# Inferring the ageing of a conditioner disc from successive pad lives

A conditioner disc cuts material from a polishing pad and so makes the pad's grooves shallower. One disc serves several pads in turn, and its cut rate falls with use. The problem is to infer from the recorded pad lives how fast the disc ages, how fast it cut when new and how many more pads it can wear out, each with a standard error.

## Model

The disc is a model of a long-lived CVD (chemical vapour deposition) diamond disc, defined by four premises.

1. The time $t$ is the accumulated conditioning time of the disc, which is new at $t=0$. The life of a pad is the conditioning time spent on that pad.
2. The cut rate is uniform over the pad and equals $w(t)=w_0e^{-t/\tau}$, with constant initial rate $w_0$ and decay time $\tau$. A pad change leaves the state of the disc unchanged.
3. Groove depth is lost through conditioning and through nothing else.
4. Each pad has the usable groove depth $g$ and is replaced when that depth has been cut.

The total depth cut up to time $t$, summed over all pads, is

$$
C(t)=\int_0^t w(t')\,dt'=w_0\tau\left(1-e^{-t/\tau}\right).
$$

It approaches the capacity $w_0\tau$ from below. One pad uses the fraction

$$
q=\frac{g}{w_0\tau}
$$

of this capacity. Pad $n$ is retired at the time $t_n$ for which $C(t_n)=ng$. With $t_0=0$, $z_n=t_n/\tau$ and $x_n=e^{-z_n}$, this condition reads

$$
x_n=1-nq. \tag{1}
$$

Hence $t_n=-\tau\ln(1-nq)$, and the life $L_n=t_n-t_{n-1}$ of pad $n$ is

$$
L_n=\tau\ln\frac{1-(n-1)q}{1-nq},\qquad nq<1. \tag{2}
$$

The argument of the logarithm equals $1+q/(1-nq)$, so each pad lasts longer than the one before. Since $x_n$ is positive at every finite time, (1) has no solution for $nq\ge1$: such a pad never reaches its groove limit.

## The data

The following log of $N=5$ pads was made for this exercise and rounded to one decimal.

| Pad $n$ | Life $L_n$ (h) | Disc time at retirement $t_n$ (h) |
|---|---|---|
| 1 | 28.9 | 28.9 |
| 2 | 33.1 | 62.0 |
| 3 | 40.3 | 102.3 |
| 4 | 50.8 | 153.1 |
| 5 | 67.0 | 220.1 |

A depth gauge gives $g$ = 800 µm, with an assumed relative calibration error $s_g$ = 2.0 % common to all pads.

To describe scatter, premise 4 is relaxed: the depth actually cut from pad $n$ is $g\,e^{\varepsilon_n}$. The $\varepsilon_n$ are independent of one another and of the calibration error. They have mean zero and an assumed standard deviation $s$ = 1.0 %. The logged times are treated as free of error. All quoted errors are one standard deviation, and all results belong to this model.

The lives in (2) depend on $\tau$ and $q$ alone. Multiplying $g$ and $w_0$ by the same factor changes neither of these, so the log cannot separate $g$ from $w_0$. We therefore infer $\tau$ and $q$ from the log and then use the gauge reading to obtain $w_0=g/(q\tau)$.

## Step 1: estimates from two successive pads

Without scatter, (1) gives $x_{n-1}-x_n=x_n-x_{n+1}$. Division by $x_n$ leaves an equation free of $q$:

$$
e^{L_n/\tau}+e^{-L_{n+1}/\tau}=2. \tag{3}
$$

To count its solutions, put $k=1/\tau$ and $f(k)=e^{kL_n}+e^{-kL_{n+1}}-2$. This function is strictly convex, vanishes at $k=0$, has the slope $L_n-L_{n+1}$ there and grows without bound as $k\to\infty$. It therefore has one positive root if $L_{n+1}>L_n$, and none otherwise. Below that root $f$ is negative, and above it $f$ is positive.

The lives in the log increase, so each of the four successive pairs yields a decay time. In order, they are 228, 186, 196 and 211 h. Their disagreement means that no single pair of values $\tau$, $q$ reproduces all five lives, and a fit is needed.

## Step 2: a fit to all five pads

A depth error on one pad shifts the starting time of every later pad, so the errors of the lives are correlated. The depth errors themselves are independent, and we build the fit on them. Integrating the cut rate over the service of pad $n$ gives

$$
w_0\tau\,(x_{n-1}-x_n)=g\,e^{\varepsilon_n}.
$$

For trial values of $\tau$ and $q$, compute the $x_n$ from the logged times and define

$$
y_n(\tau)=\ln(x_{n-1}-x_n),\qquad \rho_n=y_n(\tau)-\ln q.
$$

At the true parameters the residual $\rho_n$ equals $\varepsilon_n$. These have equal variances, so we minimise $\Phi=\sum_n\rho_n^2$ with equal weights. Below, a bar denotes the mean over the $N$ pads.

The condition $\partial\Phi/\partial\ln q=0$ gives

$$
\ln q=\bar y. \tag{4}
$$

Thus $q$ is the geometric mean of the drops $x_{n-1}-x_n$. For the second condition we need the sensitivity of $y_n$ to $\tau$. From $dx_n/d\ln\tau=z_nx_n$ it is

$$
b_n=\frac{dy_n}{d\ln\tau}=\frac{z_{n-1}x_{n-1}-z_nx_n}{x_{n-1}-x_n}. \tag{5}
$$

Integration by parts shows that

$$
1+b_n=\frac{\int_{z_{n-1}}^{z_n}z\,e^{-z}\,dz}{\int_{z_{n-1}}^{z_n}e^{-z}\,dz}.
$$

So $1+b_n$ is the mean age of the disc during pad $n$, in units of $\tau$ and weighted by the cut rate. It lies between $z_{n-1}$ and $z_n$, and the $b_n$ therefore increase strictly with $n$.

With (4) inserted, the condition on $\tau$ becomes

$$
\frac12\frac{d\Phi}{d\ln\tau}=\sum_n(y_n-\bar y)(b_n-\bar b)=0. \tag{6}
$$

Step 1 supplies a bracket for the root. The drop of pad $n+1$ minus the drop of pad $n$ equals $-x_nf(1/\tau)$. For $\tau$ below all four pair estimates, the $y_n$ therefore decrease with $n$ while the $b_n$ increase, and Chebyshev's sum inequality makes the sum in (6) negative. For $\tau$ above all four, the sum is positive. The minimum of $\Phi$ lies between the smallest and the largest pair estimate.

Solving (6) in this bracket and using (4) gives $\tau$ = 201.4 h and $q$ = 0.1330. The gauge reading then gives $w_0$ = 29.9 µm/h. At the solution the individual pads contribute as follows.

| Pad $n$ | $x_{n-1}-x_n$ | $b_n$ | $\rho_n$ (%) |
|---|---|---|---|
| 1 | 0.1337 | -0.930 | 0.55 |
| 2 | 0.1313 | -0.777 | -1.25 |
| 3 | 0.1333 | -0.595 | 0.27 |
| 4 | 0.1342 | -0.371 | 0.90 |
| 5 | 0.1323 | -0.083 | -0.47 |

## Step 3: how the errors carry through

Let $\delta$ denote an estimate minus the true value. We work to first order in the $\varepsilon_n$, which allows the $b_n$ to be evaluated at the fitted $\tau$. Expanding the residuals about the true parameters gives

$$
\rho_n=\varepsilon_n+b_n\,\delta\ln\tau-\delta\ln q.
$$

Minimising $\Phi$ is now a straight-line regression of $\varepsilon_n$ on $b_n$. With $S=\sum_n(b_n-\bar b)^2$, its solution is

$$
\delta\ln\tau=-\frac1S\sum_n(b_n-\bar b)\,\varepsilon_n,\qquad
\delta\ln q=\bar\varepsilon+\bar b\,\delta\ln\tau. \tag{7}
$$

For this log, $\bar b$ = -0.551 and $S$ = 0.448. By (7), cutting too deep on the last pad lowers the estimate of $\tau$, and cutting too deep on the first pad raises it.

Independence of the $\varepsilon_n$ gives the variances $s^2/S$ for $\delta\ln\tau$ and $s^2/N$ for $\bar\varepsilon$. These two quantities are uncorrelated, because their covariance is proportional to $\sum_n(b_n-\bar b)=0$.

Now take any positive function $F(\tau,q)$, with the logarithmic derivatives $A=\partial\ln F/\partial\ln\tau$ and $B=\partial\ln F/\partial\ln q$. By (7), $\delta\ln F=B\bar\varepsilon+(A+B\bar b)\,\delta\ln\tau$, so

$$
\left(\frac{\sigma_F}{F}\right)^2=s^2\left[\frac{B^2}{N}+\frac{(A+B\bar b)^2}{S}\right]. \tag{8}
$$

If $F$ is also proportional to the gauge reading $g$, the term $s_g^2$ is added to the right side.

| Quantity | $A$ | $B$ | Error from scatter (%) | Result, gauge error included |
|---|---|---|---|---|
| $\tau$ | 1 | 0 | 1.5 | 201.4 ± 3.0 h |
| $q$ | 0 | 1 | 0.94 | 0.1330 ± 0.0012 |
| $w_0=g/(q\tau)$ | −1 | −1 | 0.81 | 29.9 ± 0.6 µm/h |

The gauge error does not enter $\tau$ or $q$. In $w_0$ it exceeds the error from scatter, so a better gauge is needed to halve the error of $w_0$.

Equation (7) also gives the covariance of $\delta\ln\tau$ and $\delta\ln q$ as $\bar b\,s^2/S$. Their correlation coefficient is $\bar b/\sqrt{\bar b^2+S/N}$ = -0.88, so an overestimate of $\tau$ tends to come with an underestimate of $q$. Equation (8) includes this correlation.

### What the extra pads gain

For two successive pads, $S=(b_{n+1}-b_n)^2/2$. The relative error of a pair estimate from (3) is therefore $\sqrt2\,s/(b_{n+1}-b_n)$. For the four pairs in order it is 9.2, 7.8, 6.3 and 4.9 %. Later pairs are more precise because their mean disc ages lie further apart. The five-pad fit has an error smaller than that of the first pair by a factor of 6.2.

### What the residuals can reveal

The regression removes from the vector of the $\varepsilon_n$ its components along two directions, the constant vector and the vector of the $b_n-\bar b$. The statistic $\chi^2=\Phi_{\min}/s^2$ therefore has the expectation $N-2=3$. The fit gives $\chi^2$ = 3.0.

An error along either removed direction changes the parameters and leaves no residual. To see the consequence, suppose that the retirement depth drifts from pad to pad, adding $\eta\,(n-3)$ to $\varepsilon_n$. Put $P=\sum_n(n-3)(b_n-\bar b)$ and note that $\sum_n(n-3)^2=10$. The drift then shifts $\ln\tau$ by $-\eta P/S$ and raises the expectation of $\chi^2$ by $(\eta/s)^2(10-P^2/S)$.

For an assumed drift $\eta$ = 1.0 % per pad, the shift of $\tau$ is -4.7 %, more than twice its standard error. The expected $\chi^2$ rises by 0.16, which is less than one. A $\chi^2$ near its expectation thus does not exclude such a drift, and the errors in the table rest on the premise that the $\varepsilon_n$ have mean zero.

## Step 4: forecast for the same disc

After pad $N$ the disc can still cut the depth $w_0\tau x_N$. In units of $g$ this remaining capacity is

$$
R=\frac{x_N}{q}=\frac{e^{-t_N/\tau}}{q}.
$$

With $t_N$ fixed by the log, its logarithmic derivatives are $A=z_N$ and $B=-1$. Equation (8) gives $R$ = 2.52 ± 0.06.

A further $j$ pads reach their groove limit if their depths add up to less than $Rg$. Including their own scatter, the margin $R-j$ has the variance $\sigma_R^2+js^2$. For $j=2$ the margin is positive by 8.1 standard errors, and for $j=3$ it is negative by 7.3 standard errors. The model therefore predicts that pads 6 and 7 reach their groove limit and that pad 8 never does on this disc.

Why can the disc finish pad 7 but not pad 8? The plot shows the total depth cut in units of the groove depth, $C/g=(1-e^{-t/\tau})/q$, for the fitted $\tau$ = 201.4 h and $q$ = 0.1330, with the five logged retirements and the two forecast ones at $C/g=n$. Each further pad takes longer as the curve flattens towards the capacity $1/q$ = 7.52, which lies above 7 but below 8.

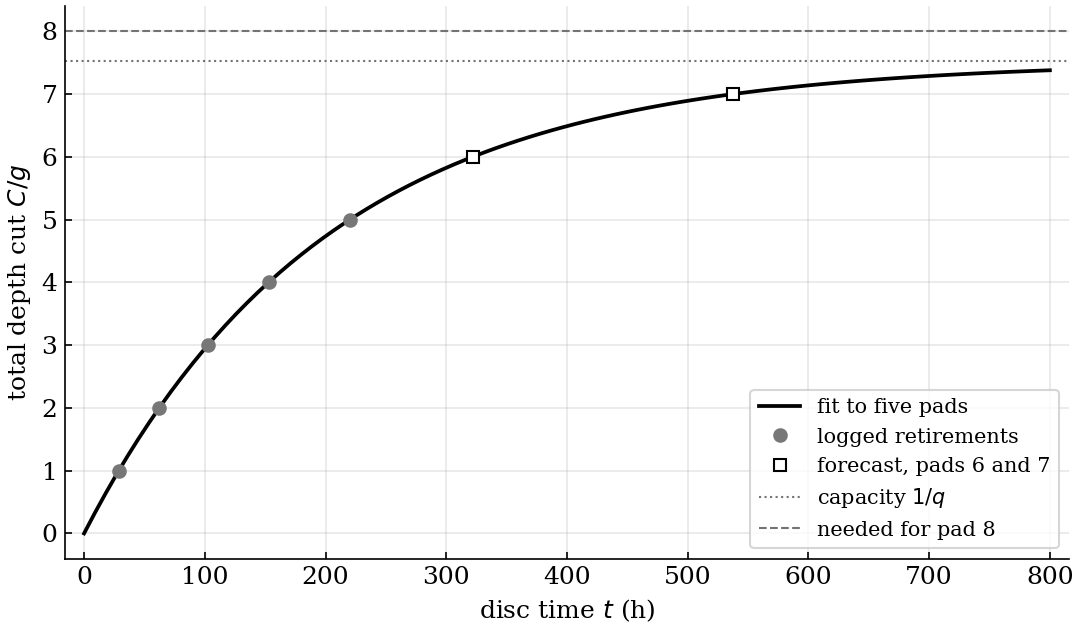

The life of the next pad follows from $x_N-x_{N+1}=q\,e^{\varepsilon_{N+1}}$:

$$
L_{N+1}=-\tau\ln\left(1-\frac{e^{\varepsilon_{N+1}}}{R}\right).
$$

The forecast sets $\varepsilon_{N+1}=0$, which gives $L_{N+1}=\tau\ln[R/(R-1)]$. Its sensitivity to $R$ at fixed $\tau$ is

$$
K=-\frac{\partial\ln L_{N+1}}{\partial\ln R}=\frac{\tau}{(R-1)L_{N+1}},
$$

here 1.30. By the chain rule, (8) applies with $A=1-Kz_N$ and $B=K$. The new pad's own depth error is independent of the fit and adds $K^2s^2$ to the relative variance. The forecast for pad 6 is 101.7 ± 2.3 h.

## Comparison with the generating values

The log was generated with the assumed parameters $\tau$ = 200 h, $w_0$ = 30 µm/h and $g$ = 800 µm, for which $q$ = 0.1333. The assumed depth errors of pads 1 to 5 were 0.8, -1.1, 0.4, 0.9 and -0.7 %.

The inferred $\tau$, $q$ and $w_0$ differ from the generating values by 0.69, -0.29 and -0.40 %, each within its standard error from scatter. The generating values give $1/q$ = 7.5, so $nq<1$ holds up to $n=7$ and fails at $n=8$, as inferred from the five logged lives.